# Minimum word-line swing for a capacitorless gain cell

I want the smallest voltage step on the write word line that lets one transistor both write the storage node quickly and hold it for a long time. My case is a model cell with an InWO write transistor, a write time of 5 ns and a retention time of 100 s. I treat the transistor as an n-channel device, and all its parameters below are assumed.

## Cell and conventions

The storage node is the gate of the read transistor. It has total capacitance $C$ and voltage $v$. The write transistor connects it to the write bit line, which I keep at 0 V. I count the current $I(V_G,v)$ as positive when it discharges the node, so

$$C\,\frac{dv}{dt}=-I(V_G,v).$$

The word line has two levels, $V_H$ for writing and $V_L$ for holding, and the swing is $D=V_H-V_L$. Both operations start from the stored high level $V_1$:

- **Write:** with $V_G=V_H$, the node must fall by at least $V_w$ within $t_w$.
- **Hold:** with $V_G=V_L$, the node may fall by at most $V_h$ during $t_h$.

I take $0<V_h\le V_w<V_1$. The last inequality leaves a residual level $V_1-V_w$ above the bit line at the end of the write.

This is the write of a low level, together with the hold of a high level against a grounded bit line. Writing a high level puts a further condition on the same two word-line levels. A further condition cannot reduce the minimum swing, so a lower bound found here also applies to the complete cell.

The claim is

$$\boxed{D\ \ge\ S\log_{10}\mathcal R,\qquad \mathcal R=\frac{t_hV_w}{t_wV_h}}$$

where $S$ is the best subthreshold swing, in volts per decade of current.

## Route A: compare the two discharge times

Here I use no formula for the transistor current. I need three properties of it: it is positive and continuous for $v>0$, it does not decrease when $v$ increases, and its local swing at fixed $v$ is nowhere better than $S$. The last property reads

$$0\le\frac{\partial\log_{10}I}{\partial V_G}\le\frac1S ,\qquad V_L\le V_G\le V_H .$$

**Why mean currents are not enough.** If the write takes exactly $t_w$ and the hold uses its whole allowance, the time-averaged currents are $CV_w/t_w$ and $CV_h/t_h$. Their ratio is $\mathcal R$. But the two averages sample different ranges of $v$, while the swing compares currents at the same $v$. I therefore have to find a common node voltage at which the current ratio is at least $\mathcal R$.

**Step 1: turn the requirements into integrals.** Write $I_H(v)=I(V_H,v)$ and $I_L(v)=I(V_L,v)$. From $dt=-C\,dv/I$,

$$C\int_{V_1-V_w}^{V_1}\frac{dv}{I_H(v)}\le t_w,\qquad
C\int_{V_1-V_h}^{V_1}\frac{dv}{I_L(v)}\ge t_h .$$

The second inequality says that the node needs at least $t_h$ to lose $V_h$.

**Step 2: extend the hold integral to the write range.** The function $1/I_L$ does not increase with $v$. Below $V_1-V_h$ it is at least as large as its value at that point, and above that point it is at most as large. Its mean over the full write range is thus no smaller than its mean over the hold range:

$$\frac1{V_w}\int_{V_1-V_w}^{V_1}\frac{dv}{I_L}\ \ge\ \frac1{V_h}\int_{V_1-V_h}^{V_1}\frac{dv}{I_L}.$$

**Step 3: find the current ratio.** Let $M$ be the largest value of $I_H/I_L$ in the write range. Then $1/I_H\ge 1/(MI_L)$ there, and

$$t_w\ \ge\ C\int_{V_1-V_w}^{V_1}\frac{dv}{I_H}
\ \ge\ \frac CM\int_{V_1-V_w}^{V_1}\frac{dv}{I_L}
\ \ge\ \frac{V_w}{MV_h}\,C\int_{V_1-V_h}^{V_1}\frac{dv}{I_L}
\ \ge\ \frac{V_wt_h}{MV_h}.$$

Hence $M\ge\mathcal R$. At some node voltage $v^*$ the transistor must deliver a current ratio of at least $\mathcal R$ between its two gate levels.

**Step 4: turn the ratio into a gate step.** I integrate the local slope at fixed $v^*$:

$$\log_{10}\mathcal R\le\log_{10}\frac{I_H(v^*)}{I_L(v^*)}
=\int_{V_L}^{V_H}\frac{\partial\log_{10}I}{\partial V_G}\,dV_G
\le\frac DS .$$

Multiplication by $S$ gives the claim. The capacitance has cancelled, since the same $C$ enters both times.

## Route B: solve the discharge exactly

Now I start from a definite transport model and calculate the required swing itself. The bound then follows from a power series.

**Step 1: current from diffusion.** Let $\phi=k_BT/q$. I assume a nondegenerate channel whose potential is uniform along its length and follows the gate as $V_G/n$, with constant $n\ge1$. Boltzmann statistics give the electron sheet densities at the two ends:

$$N_{\rm bit}=N_0e^{V_G/(n\phi)},\qquad N_{\rm node}=N_0e^{V_G/(n\phi)}e^{-v/\phi}.$$

For steady diffusion without recombination the density varies linearly between the ends. With diffusion coefficient $D_n$, channel width $W$ and length $L$,

$$I=I_0e^{V_G/(n\phi)}\left(1-e^{-v/\phi}\right),\qquad I_0=\frac{qD_nN_0W}{L}.$$

At any fixed $v>0$, one decade of current costs the gate voltage $S=n\phi\ln10$.

**Step 2: linearise by substitution.** Set $u=v/\phi$ and $k=I_0e^{V_G/(n\phi)}/(C\phi)$. The node equation becomes

$$\frac{du}{dt}=-k\left(1-e^{-u}\right).$$

With $y=e^u-1$ I get $dy/dt=e^u\,du/dt=-k(e^u-1)=-ky$. So $y$ decays exponentially, and

$$v(t)=\phi\ln\!\left[1+\left(e^{V_1/\phi}-1\right)e^{-kt}\right].$$

**Step 3: read off the times.** Put $U=V_1/\phi$, $x_w=V_w/\phi$ and $x_h=V_h/\phi$. The node loses the voltage $x\phi$ in the time $G(x)/k$, where

$$G(x)=\ln\frac{e^U-1}{e^{U-x}-1}.$$

The write demands $k_Ht_w\ge G(x_w)$ and the hold demands $k_Lt_h\le G(x_h)$. Since $k_H/k_L=e^{D/(n\phi)}=10^{D/S}$, the smallest swing in this model is

$$D_{\rm exact}=S\log_{10}\!\left[\frac{t_h}{t_w}\,\frac{G(x_w)}{G(x_h)}\right].$$

It is reached when both requirements hold with equality.

**Step 4: compare with the bound.** I take the factor $e^x$ out of the ratio and expand the remaining logarithms. For $0<x<U$,

$$G(x)=x+\sum_{m=1}^{\infty}\frac{e^{-mU}}{m}\left(e^{mx}-1\right).$$

Dividing by $x$ and expanding the exponential gives

$$\frac{G(x)}x=1+\sum_{m=1}^{\infty}\frac{e^{-mU}}m\sum_{j=1}^{\infty}\frac{m^jx^{j-1}}{j!}.$$

Every coefficient is positive, so $G(x)/x$ increases with $x$. With $x_h\le x_w$ this means $G(x_w)/G(x_h)\ge x_w/x_h=V_w/V_h$, and therefore

$$D\ge D_{\rm exact}\ge S\log_{10}\frac{t_hV_w}{t_wV_h}.$$

**How tight is it?** If $V_1$ grows while $V_w$ and $V_h$ stay fixed, $G(x)\to x$ and $D_{\rm exact}$ tends to the bound. No larger bound in terms of $S$, the two times and the two voltage changes can therefore hold for all $V_1$.

## Numbers for the model cell

| Quantity | Value | Status |
|---|---:|---|
| Write time $t_w$ | 5 ns | given |
| Retention time $t_h$ | 100 s | given |
| Temperature $T$ | 300 K | given |
| Stored high level $V_1$ | 0.8 V | assumed |
| Write change $V_w$ | 0.75 V | assumed |
| Permitted loss $V_h$ | 0.1 V | assumed |
| Gate factor $n$ | 1.1 | assumed |
| Node capacitance $C$ | 1 fF | assumed |

These values give $S=$ 65.5 mV per decade and $\mathcal R=$ 1.50 × 10¹¹, which is 11.2 decades. The bound is

$D\ge$ 0.732 V.

The exact model of Route B needs 0.153 mV more, because the current drops as the node approaches the bit line.

The mean write current is 1.50 × 10⁻⁷ A and the permitted mean hold current is 1.00 × 10⁻¹⁸ A. Doubling $C$ doubles both and leaves the required swing unchanged.

Three design consequences follow directly from the logarithm:

- A tenfold longer retention time raises the bound by $S$, here 65.5 mV.
- Halving the permitted loss $V_h$ raises it by $S\log_{10}2$, here 19.7 mV.
- Using the ratio of times alone would omit $S\log_{10}(V_w/V_h)$, here 57.3 mV.

## A transistor that leaves the exponential regime

To separate the two routes I take a second model current, one that bends over above a threshold voltage $V_T$:

$$I=I_s\left[f(a)-f(a-u)\right],\quad f(a)=\ln^2\!\left(1+e^{a/2}\right),\quad a=\frac{V_G-V_T}{n\phi}.$$

Route B's solution does not apply to it. Route A does, once I have checked its premises. Since $f$ increases, $I$ is positive for $u>0$ and increases with $u$. For the slope, Cauchy's mean value theorem gives a point $\xi$ between $a-u$ and $a$ with

$$\frac{\partial\ln I}{\partial a}=\frac{f''(\xi)}{f'(\xi)}=\frac{\sigma}{2\ell}+\frac{1-\sigma}2,
\qquad \ell=\ln\!\left(1+e^{\xi/2}\right),\quad \sigma=\frac{e^{\xi/2}}{1+e^{\xi/2}} .$$

Because $\ln(1+z)\ge z/(1+z)$ for $z>0$, I have $0<\sigma\le\ell$. The slope is positive and at most 1, so the local swing is never better than $S=n\phi\ln10$.

I set assumed gate levels $a_H=$ 6 and $a_L=$ −20 and integrate the discharge numerically, with the same $V_1$, $V_w$ and $V_h$. The gate step amounts to $D/S=$ 11.3 decades. The two resulting times give $\log_{10}[(t_hV_w)/(t_wV_h)]=$ 9.63 decades. The inequality holds.

The two curves nearly coincide well below threshold, and above it the decades obtained from the discharge times fall ever further behind the gate step. Both are plotted against the upper gate level $a_H$, with $a_L=$ −20, $V_1=$ 0.8 V, $V_w=$ 0.75 V, $V_h=$ 0.1 V and $T=$ 300 K held fixed.

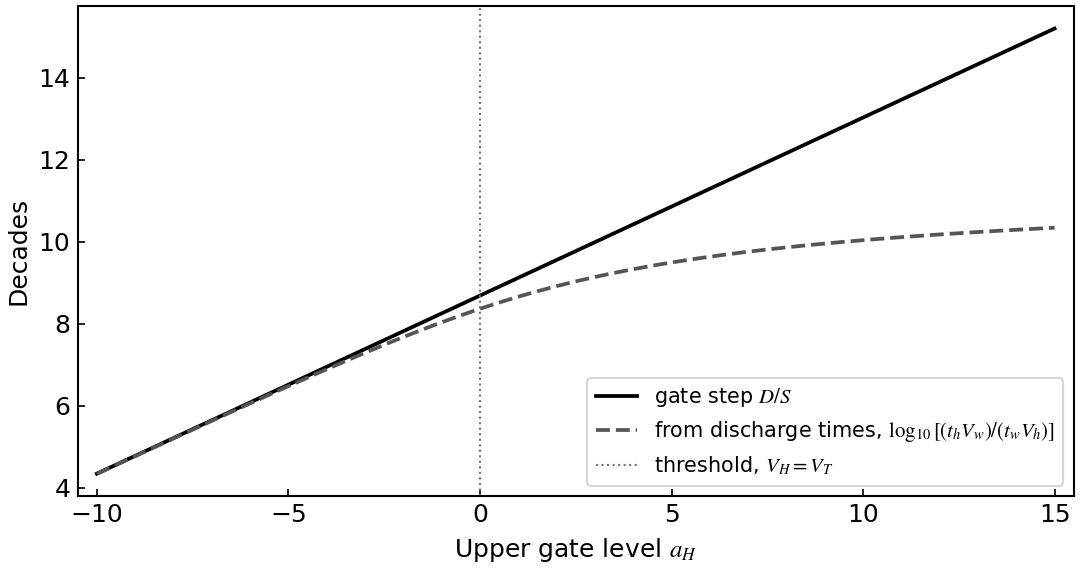

## What each route assumes

**Shared by both routes**

- $C$ is constant and the same in both operations.
- The temperature is the same during writing and holding.
- The write transistor is the node's sole current path.
- The word line switches abruptly between two constant levels, and its edges do not shift $v$ through capacitive coupling.
- The current follows the instantaneous voltages, and charge is treated as continuous.
- The bit line stays at 0 V, both operations start at $V_1$, and $0<V_h\le V_w<V_1$.

**Route A alone**

- At fixed gate voltage, the current is positive, continuous and does not decrease with $v$.
- At fixed $v$, the current does not decrease with $V_G$, and its local swing is at least $S$ throughout the gate step.

It needs neither an exponential current law nor a specified temperature. It delivers a lower bound.

**Route B alone**

- The channel is nondegenerate and carries current by steady diffusion without recombination.
- The channel potential is uniform and follows the gate with constant $n$ over the whole step from $V_L$ to $V_H$.

In return for these stronger premises it delivers the required swing itself, $D_{\rm exact}$, and shows that the bound is approached when the residual level $V_1-V_w$ is many times $\phi$.